Dear colleague,

A nanobeam struck by one gas molecule receives a momentum p at a known time t₀. From a continuous, noisy record of its displacement you can find p with rms error s_p, where

s_p² = m ω₀ √[ S_n (S_F + m² ω₀² Γ² S_n) ], Γ = ω₀/Q. (1)

Here m is the effective mass of the mode, ω₀ its angular frequency, Q its quality factor, S_F the density of the thermal force and S_n that of the readout noise, referred to displacement. The result holds for an underdamped mode (Γ < 2ω₀) with

ε = S_F/(m² ω₀⁴ S_n) ≪ 1. (2)

I derive it twice: first from spectra, then from two estimates of the motion that meet at t₀. Both routes give a closed form without condition (2), and (1) follows from it.

THE MODEL AND ITS CONVENTIONS

Let x be the displacement at the struck point, with m defined so that a kick p there changes the velocity by p/m. Then

m x″ + m Γ x′ + m ω₀² x = p δ(t − t₀) + F(t),
y(t) = x(t) + n(t).

F is the thermal force, n the readout noise and y your record. F and n have zero mean, are stationary, white and mutually uncorrelated. The record extends far to both sides of t₀, and all parameters except p are known.

Densities are one-sided and per hertz: the variance of a noise is the integral of its density S over ω/2π from 0 to ∞. White noise of one-sided density S therefore has the autocorrelation (S/2) δ(τ). Fourier transforms are h̃(ω) = ∫ h(t) exp(iωt) dt.

FIRST DERIVATION: THE BEST FILTER IN FREQUENCY

Put t₀ = 0. A unit kick produces the displacement h(t), whose transform is the susceptibility

χ(ω) = 1/[m(ω₀² − ω² − iΓω)].

The record is y = p h + noise, and the noise has the one-sided density

S_y(ω) = S_F |χ|² + S_n.

Take any linear estimate p̂ = ∫ k(t) y(t) dt with a real weight k. Its mean equals p for every p if ∫ k h dt = 1. By Parseval's theorem this condition reads

∫ k̃* χ dω/2π = 1, over all ω.

The variance of p̂ is

var p̂ = ∫ |k̃|² (S_y/2) dω/2π, over all ω,

with S_y continued evenly to negative ω. The factor 1/2 turns the one-sided density into a two-sided one. The Cauchy–Schwarz inequality, applied to k̃ √(S_y/2) and χ/√(S_y/2), gives

1 ≤ var p̂ · ∫ |χ|²/(S_y/2) dω/2π.

Equality holds for k̃ proportional to χ/S_y, which is the matched filter. Its variance is s_p². Since the integrand is even,

1/s_p² = 4 ∫₀^∞ (|χ|²/S_y) dω/2π
= (2/π) ∫₀^∞ dω / (S_F + S_n/|χ|²). (3)

Now insert 1/|χ|² = m²[(ω² − ω₀²)² + Γ²ω²]. The denominator becomes

m² S_n [ω⁴ + (Γ² − 2ω₀²) ω² + ω₀⁴ + S_F/(m² S_n)].

The bracket is again of resonator form, (ω² − Ω²)² + B²ω², if

Ω⁴ = ω₀⁴ + S_F/(m² S_n),
B² = Γ² + 2(Ω² − ω₀²). (4)

There remains the integral

J = ∫₀^∞ dω / [(ω² − Ω²)² + B²ω²].

Set u = ω − Ω²/ω. Dividing numerator and denominator by ω² gives

J = ∫₀^∞ (1/ω²) dω / (u² + B²).

The substitution ω → Ω²/ω reverses the sign of u and yields a second form,

J = (1/Ω²) ∫₀^∞ dω / (u² + B²).

Multiply both forms by Ω² and add them. Because du = (1 + Ω²/ω²) dω, and u runs from −∞ to ∞,

Ω² J + Ω² J = ∫ du/(u² + B²) = π/B, so J = π/(2BΩ²).

Equation (3) becomes 1/s_p² = (2/π) J/(m² S_n), that is,

s_p² = m² S_n B Ω². (5)

You can check the factor in the time domain. Without thermal force, S_F = 0, the noise is white and 1/s_p² = (2/S_n) ∫ h² dt. The response to a unit kick is

h(t) = exp(−Γt/2) sin(ω₁t)/(mω₁) for t > 0, ω₁² = ω₀² − Γ²/4.

Its squared integral is 1/(2Γm²ω₀²), hence s_p² = m² S_n Γ ω₀². Equation (5) gives the same, since then B = Γ and Ω = ω₀.

SECOND DERIVATION: TWO ESTIMATES THAT MEET AT THE KICK

This route starts again from the equation of motion and uses no spectrum. Let q = m x′ be the momentum of the mode and s = (x, q) its state, written as a column. Away from the kick,

s′ = A s + (0, F), y = C s + n,

A = [[0, 1/m], [−mω₀², −Γ]], C = [1, 0],

with matrices written row by row. The kick leaves x continuous and raises q by p. Let F and n now also be Gaussian. Their autocorrelations are (S_F/2) δ(τ) and R δ(τ), with R = S_n/2. Let D be the matrix whose lower right element is S_F/2 and whose other elements vanish.

Step 1: an estimate from the past. Let ŝ follow the record through

ŝ′ = A ŝ + K (y − C ŝ)

with a gain column K. The error e = ŝ − s obeys

e′ = (A − KC) e − (0, F) + K n.

Its covariance V therefore obeys

V′ = (A − KC)V + V(A − KC)ᵀ + D + R K Kᵀ.

Completing the square in K gives

V′ = AV + VAᵀ + D − V Cᵀ C V/R + R (K − VCᵀ/R)(K − VCᵀ/R)ᵀ.

The last term is positive semidefinite, and the gain K = VCᵀ/R removes it. The steady covariance V₊ of the estimate from the past then satisfies

AV + VAᵀ + D = V Cᵀ C V/R.

Step 2: an estimate from the future. Run the record backwards from a late time. In reversed time the state obeys the same kind of equation with −A in place of A, and the sign of the white force does not affect D. The steady covariance V₋ satisfies the same matrix equation with −A for A.

Step 3: solving both equations. Let σ = +1 for the past and σ = −1 for the future, and let V have the elements a (position), b (cross term) and c (momentum). The three independent elements of the matrix equation are

2σb/m = a²/R,
σ(c/m − mω₀² a − Γb) = ab/R,
−2σ(mω₀² b + Γc) + S_F/2 = b²/R.

Write a = R(B − σΓ), which defines B for the moment as an unknown. The first two equations then give

b = σ m R (B − σΓ)²/2,
c = m² R (B − σΓ)[ω₀² + B(B − σΓ)/2].

Put these into the third and collect terms:

S_F/2 = m² R [ω₀²(B² − Γ²) + (B² − Γ²)²/4].

The sign σ has dropped out, so one B serves both directions. With Ω² = ω₀² + (B² − Γ²)/2 and R = S_n/2, the last equation reads Ω⁴ = ω₀⁴ + S_F/(m²S_n). These are the quantities in (4), reached without an integral.

The positive root B makes both estimates stable. The matrix σA − KC that governs the error has trace −B and determinant Ω², so its eigenvalues λ solve λ² + Bλ + Ω² = 0. For an underdamped mode B/2 < Ω, and errors decay at the rate B/2. Initial guesses are forgotten. The error of the first estimate then contains noise from before t₀, and that of the second contains noise from after t₀. The two errors are independent.

Step 4: comparing at t₀. Subtract the past estimate from the future one. The difference d = (d_x, d_q) has mean (0, p) and covariance V₊ + V₋, whose elements are

position: 2RB,
cross term: −2mRBΓ,
momentum: m²RB(2ω₀² + B² + Γ²).

Although d_x has zero mean, it is correlated with the error of d_q and helps to remove it. The best combination is

p̂ = d_q + mΓ d_x.

Its variance is the momentum element minus the squared cross term divided by the position element:

s_p² = m²RB(2ω₀² + B² + Γ²) − 2RBm²Γ²
= 2RBm²[ω₀² + (B² − Γ²)/2]
= m² S_n B Ω².

This is (5) again.

Step 5: why nothing is lost. By the Kalman–Bucy theorem for linear systems with independent white Gaussian noises, the first estimate and V₊ fix the probability distribution of the state just before the kick, given the past record. The same recursion in reversed time fixes the likelihood of the future record as a function of the state just after the kick. Given the state at t₀, past and future noise are independent. The difference d therefore carries all that the record says about p.

FROM THE CLOSED FORM TO THE STATED LIMIT

With ε from (2), equation (4) becomes

Ω² = ω₀² √(1 + ε),
B² = Γ² + 2ω₀² ε/[1 + √(1 + ε)].

For ε ≪ 1 these tend to Ω² = ω₀² and B² = Γ² + ω₀²ε. Equation (5) then gives

s_p² = m² ω₀² S_n √[Γ² + S_F/(m²ω₀²S_n)],

and moving one factor mω₀√S_n under the root yields (1).

The error of this step can be bounded. The square of the ratio of (5) to (1) is

(1 + ε) · {Γ² + 2ω₀²ε/[1 + √(1 + ε)]} / (Γ² + ω₀²ε).

The fraction lies between 2/[1 + √(1 + ε)] and 1. Since 2(1 + ε) ≥ 1 + √(1 + ε), the closed form for s_p² lies between 1 and √(1 + ε) times the value from (1).

A large Q matters for a different reason. Let r be the thermal displacement density at ω₀ divided by S_n:

r = S_F/(m²ω₀²Γ²S_n) = εQ².

Then (1) reads s_p² = m²ω₀²ΓS_n √(1 + r). A large Q lets r be large while ε stays small. In that regime s_p² tends to mω₀√(S_nS_F), so s_p falls as the fourth root of S_n, as long as (2) still holds.

For a mode in equilibrium at temperature T, with ħω₀ ≪ kT, the thermal force has S_F = 4kTmΓ. Eliminating S_n gives

s_p² = 4mkT √(1 + r)/r.

The error is smaller than the thermal momentum √(mkT) of the mode itself when 4√(1 + r) < r, that is, for r above about 16.9. You can therefore resolve a kick that is weaker than the thermal motion: the past record predicts much of that motion, and the estimate subtracts it.

A MOLECULE ON A MODEL NANOBEAM

Take a model silicon nanobeam with assumed effective mass 10⁻¹⁷ kg, assumed frequency ω₀/2π = 10⁶ s⁻¹ and assumed Q = 10⁵. Let it be at 4 K, with an assumed readout density S_n = 10⁻²⁸ m²/Hz. The thermal force density is then 1.39 × 10⁻³⁷ N²/Hz.

These values give ε = 0.00891 and r = 8.91 × 10⁷. Equation (1) yields

s_p = 4.838 × 10⁻²² kg m/s,

and the closed form (5) yields 4.846 × 10⁻²² kg m/s. The thermal momentum √(mkT) is 2.35 × 10⁻²⁰ kg m/s.

Let a WF₆ molecule of mass M = 298 amu arrive at normal incidence with an assumed kinetic energy E = 20 eV. The model beam takes up its whole momentum in a time much shorter than 1/ω₀ and keeps its mass and frequency. The kick is

p = √(2ME) = 1.78 × 10⁻²¹ kg m/s,

or 3.68 times s_p. In this model the single impact stands above the rms error, although it is smaller than the thermal momentum of the beam.

The two curves of s_p separate visibly only at low readout noise, where ε is no longer small and the closed form (5) lies above (1). They are plotted against S_n for the model beam, with m = 10⁻¹⁷ kg, ω₀/2π = 10⁶ s⁻¹, Q = 10⁵ and T = 4 K held fixed. As S_n grows, s_p first passes the kick of the WF₆ molecule and only at much larger S_n the thermal momentum √(mkT).

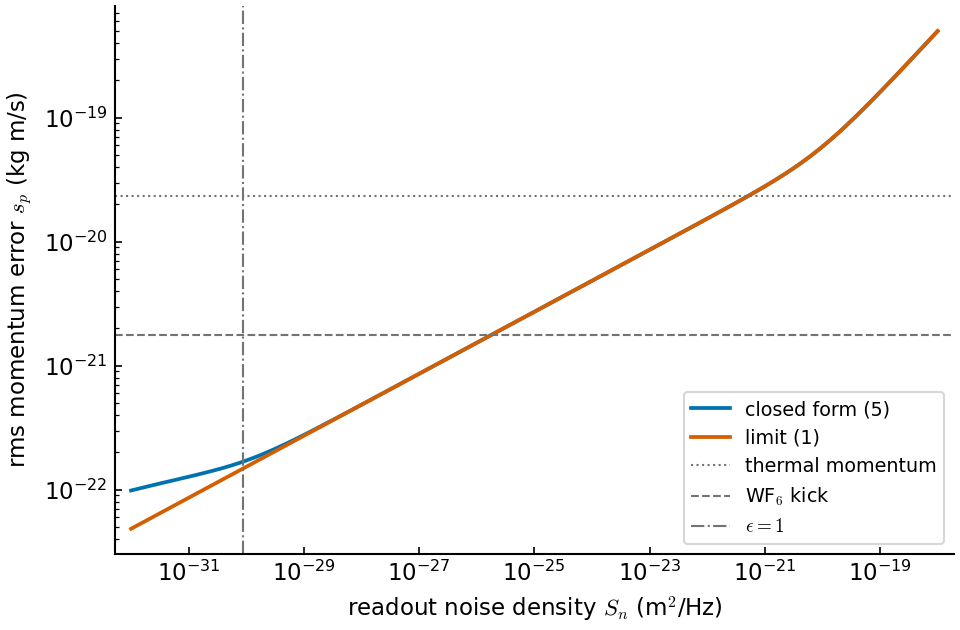

The closed form also tells you how much record is enough. The errors of both estimates decay with the time constant 2/B = 3.38 × 10⁻⁶ s, whereas the free amplitude decays with 2/Γ = 0.0318 s. A record that extends over many times 2/B on each side of the kick is long enough; it need not cover the ring-down.

WHAT EACH ROUTE ASSUMES

Both routes assume one linear mode with constant parameters, a kick short compared with 1/ω₀, a known arrival time, uncorrelated force and readout noise, and a long record on both sides. If the readout also drives the beam with a white force uncorrelated with n, add the density of that force to S_F.

The first route needs stationary noise with known spectra. It does not need Gaussian noise, and it finds the smallest variance among linear unbiased estimates. Whiteness enters when the integral is evaluated: if S_F or S_n depends on frequency, the first line of (3) still holds with those functions inside, but (5) no longer follows from it.

The second route needs white noise from the start, because past and future must be independent once the state at t₀ is given. With Gaussian noise it shows that the two estimates carry all the information on p in the record, so a nonlinear treatment of the same data cannot reduce the variance of an unbiased estimate below (5).

Condition (2) belongs to neither route. It enters when the common result (5) is reduced to (1).